# Intrinsic atomic orbitals at each k point: when an occupied band has no minimal-basis part

## Conventions

The spaces and operators below are defined at one fixed $k$, for one spin of a closed-shell determinant.

- $V_1$ is the space of the large basis, of dimension $M$, with orthogonal projector $P_1$.
- $B_2$ is the space of the $N_{\min}$ minimal-basis functions, with orthogonal projector $P_2$.
- $P_{12}$ is $P_1$ acting on $B_2$, and $P_{21}$ is $P_2$ acting on $V_1$. The projected functions $P_{12}|\rho\rangle$ are taken to be linearly independent; their span is $W$.
- $O=\sum_i|i\rangle\langle i|$ projects on the $N_{\rm occ}$ occupied orbitals, which lie in $V_1$.
- $\tilde O$ projects on the depolarised orbitals $\mathrm{orth}(P_{12}P_{21}|i\rangle)$. Here orth returns an orthonormal basis of the span, so it drops zero vectors.
- The intrinsic atomic orbitals (IAOs) are the columns of
$$A=[O\tilde O+(1-O)(1-\tilde O)]P_{12},$$
and $P_{\rm IAO}$ is the orthogonal projector on their span.

## The model crystal

The model has a two-atom cell of the silicon type: eight sp³ hybrids and eight valence electrons. Its parameters are assumed, so its results are not values for silicon.

At each $k$ the Bloch sums of the hybrids are combined into four bonding functions $b_j$ and four antibonding functions $a_j$. Four polarisation functions $d_j$ complete an orthonormal large basis, so $M=12$, $N_{\min}=8$ and $N_{\rm occ}=4$.

The $a_j$ lie at an assumed 3 eV and couple to nothing. Each pair $(b_j,d_j)$ has, with phases chosen to make the coupling real, the Hamiltonian
$$H_j=\begin{pmatrix}-u_j&v_j\\v_j&u_j\end{pmatrix},\qquad \varepsilon_j=\sqrt{u_j^2+v_j^2}.$$
Its levels are $\pm\varepsilon_j$, and the lower one is occupied. For $j=1,2,3$ the assumed values are $u_j=$ 3 eV and $v_j=$ 1 eV. The fourth pair depends on $\kappa=\mathbf k\cdot\mathbf a_1$, where $\mathbf a_1$ is a primitive lattice vector:
$$u_4=u_0-w\cos\kappa,\qquad v_4=v_0\sin\kappa,$$
with assumed $u_0=$ 1 eV, $w=$ 1.5 eV and $v_0=$ 1 eV. The mesh has an assumed 8 equally spaced values of $\kappa$, including $\kappa=0$.

## Wrong attempt (do not use)

> **This derivation is wrong.**
>
> 1. There are $N_{\rm occ}$ occupied orbitals, so orth returns $N_{\rm occ}$ depolarised orbitals.
> 2. Therefore $O\tilde O P_{12}$ spans the whole occupied space.
> 3. The term $(1-O)(1-\tilde O)P_{12}$ supplies the other $N_{\min}-N_{\rm occ}$ dimensions, all virtual.
> 4. Hence $P_{\rm IAO}-O$ is a projector of rank $N_{\min}-N_{\rm occ}=4$ at every $k$.
>
> **Wrong answer:** the sp³ minimal basis gives four valence virtuals at every mesh point, the IAOs hold all 8 electrons per cell, and the Hamiltonian projected on the IAOs reproduces the occupied band energy.

## Symptom

At $\kappa=0$ the IAO populations, $2\,\mathrm{Tr}(P_{\rm IAO}O)$, sum to 6 electrons instead of 8. The overlap between virtuals and orthonormalised IAOs has 5 unit singular values instead of 4.

The trace of $P_{\rm IAO}-O$ gives no warning. It equals $N_{\min}-N_{\rm occ}$ whenever the IAOs are linearly independent, whether or not they contain the occupied space.

## The faulty line

Line 1 fails. The projector on the lower level of a pair is $(1-H_j/\varepsilon_j)/2$, so the weight of the fourth occupied orbital on $b_4$ is
$$g(\kappa)=\frac12\left(1+\frac{u_4}{\varepsilon_4}\right).$$
This vanishes when $v_4=0$ and $u_4<0$. The coupling $v_4$ is zero at $\kappa=0$ and $\kappa=\pi$. Since $w>u_0>0$, $u_4$ is negative at the first point and positive at the second.

At $\kappa=0$ the occupied orbital is therefore $d_4$, with no projection on the minimal basis, and orth returns three orbitals. At the neighbouring mesh point $g=$ 0.457, and orth returns four.

The weight $g$ of the fourth occupied orbital on $b_4$ is plotted against $\kappa/\pi$ for $u_0=$ 1 eV, $w=$ 1.5 eV and $v_0=$ 1 eV, with the 8 mesh points marked. It falls to zero only at $\kappa=0$, which is a mesh point, and is nonzero at all the others.

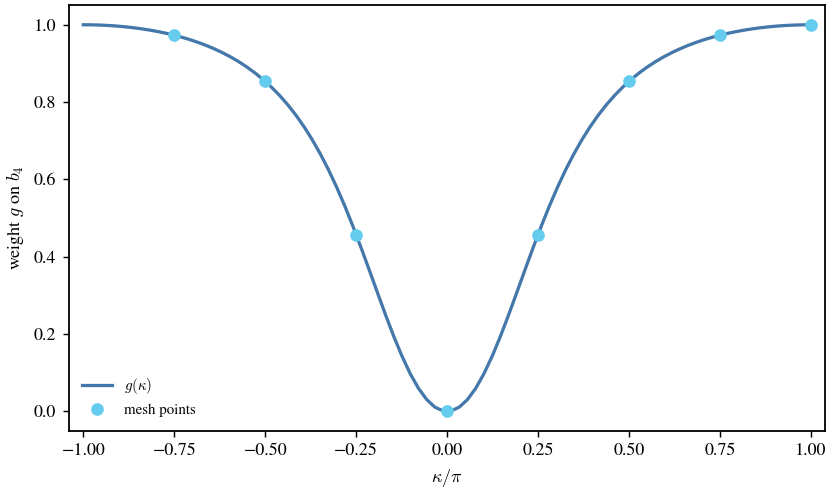

## Mended derivation

**Lost orbitals.** Let $C=P_{12}P_{21}$. For $x,y$ in $V_1$, $\langle x|C|y\rangle=\langle x|P_2|y\rangle$. Form the matrix
$$G_{ij}=\langle i|P_2|j\rangle,\qquad r=\mathrm{rank}\,G.$$
For an occupied $x=\sum_i c_i|i\rangle$, $c^\dagger Gc=\lVert P_2x\rVert^2$. The null space of $G$ thus consists of the occupied orbitals with no minimal-basis part. Let $\Lambda$ project on them; its rank is $N_{\rm occ}-r$. These are also the occupied vectors with $Cx=0$, so there are $r$ depolarised orbitals. They span a subspace $\tilde U$ of $W$.

**Occupied part.** On $\tilde U$, $A$'s bracket acts as $O$. The map $OC$ on the occupied space has the matrix $G$. As $G$ is Hermitian, its range is the orthogonal complement of its null space, so this part of the IAO space has projector $O-\Lambda$.

**Virtual part.** On the vectors $w'$ of $W$ orthogonal to $\tilde U$, the bracket acts as $1-O$. Suppose $(1-O)w'=0$. Then $w'$ is occupied and $Cw'$ lies in $\tilde U$, so
$$0=\langle w'|C|w'\rangle=\lVert P_2w'\rVert^2.$$
Hence $\langle w'|P_{12}\rho\rangle=\langle w'|\rho\rangle=0$ for every minimal function $\rho$. Thus $w'$ is orthogonal to $W$, which contains it, and $w'=0$. No dimension is lost, and the image has a projector $X$ of rank $N_{\min}-r$ inside the virtual space.

**Result.** The two parts are orthogonal, so
$$\boxed{P_{\rm IAO}-O=X-\Lambda,\qquad \mathrm{rank}\,X=N_{\min}-r.}$$
This is a projector if and only if $\Lambda=0$, that is, $r=N_{\rm occ}$. The IAOs then span the occupied space exactly, and there are $N_{\min}-N_{\rm occ}$ valence virtuals.

Let $S$ be the overlap between orthonormal virtuals and orthonormalised IAOs. Then $SS^\dagger$ is the matrix of $X$ in the virtual space, so $S$ has $N_{\min}-r$ unit singular values and its other singular values are zero. The virtuals orthogonal to the range of $X$ are the hard virtuals.

## Repair in the model

Where $G$ is nonsingular, the valence virtuals are the four antibonding sp³ bands. At $\kappa=0$ the range of $X$ also contains $b_4$, while $d_4$ is lost.

Adding $d_4$ to the minimal basis gives $N_{\min}=9$ and $r=4$ at every $\kappa$. The valence virtuals are then the four antibonding bands and the upper level of the fourth pair. Adding $d_4$ at $\kappa=0$ alone would give five valence virtuals there and four elsewhere, so it is added at every mesh point.

| At $\kappa=0$ | Wrong attempt | sp³ basis, mended count | sp³ basis plus $d_4$ |
|---|---|---|---|
| Electrons in the IAOs | 8 | 6 | 8 |
| Valence virtuals (rank $X$) | 4 | 5 | 5 |
| Hard virtuals | 4 | 3 | 3 |

## Size of the error

**Charge.** Two electrons are missing at one of the $N_k$ values of $\kappa$. The mesh average is
$$n_{\rm IAO}=8-\frac{2}{N_k},$$
or 7.75 electrons per cell instead of 8, a deficit of 3.1 %.

**Band energy.** Let the four lowest levels of the IAO-projected Hamiltonian be doubly filled at each $\kappa$. Where $G$ is nonsingular, the IAO space contains the occupied eigenvectors, and the band energy is reproduced. At $\kappa=0$ the level $d_4$ at $-(w-u_0)$ is replaced by $b_4$ at $+(w-u_0)$, which lies below the antibonding level. The averaged band energy is too high by
$$\Delta E=\frac{4(w-u_0)}{N_k},$$
which is 0.250 eV per cell in this model.

**Check for each run:** diagonalise $G$ at every $k$ before forming $A$. A zero eigenvalue means that the IAOs from this minimal basis do not span the occupied space.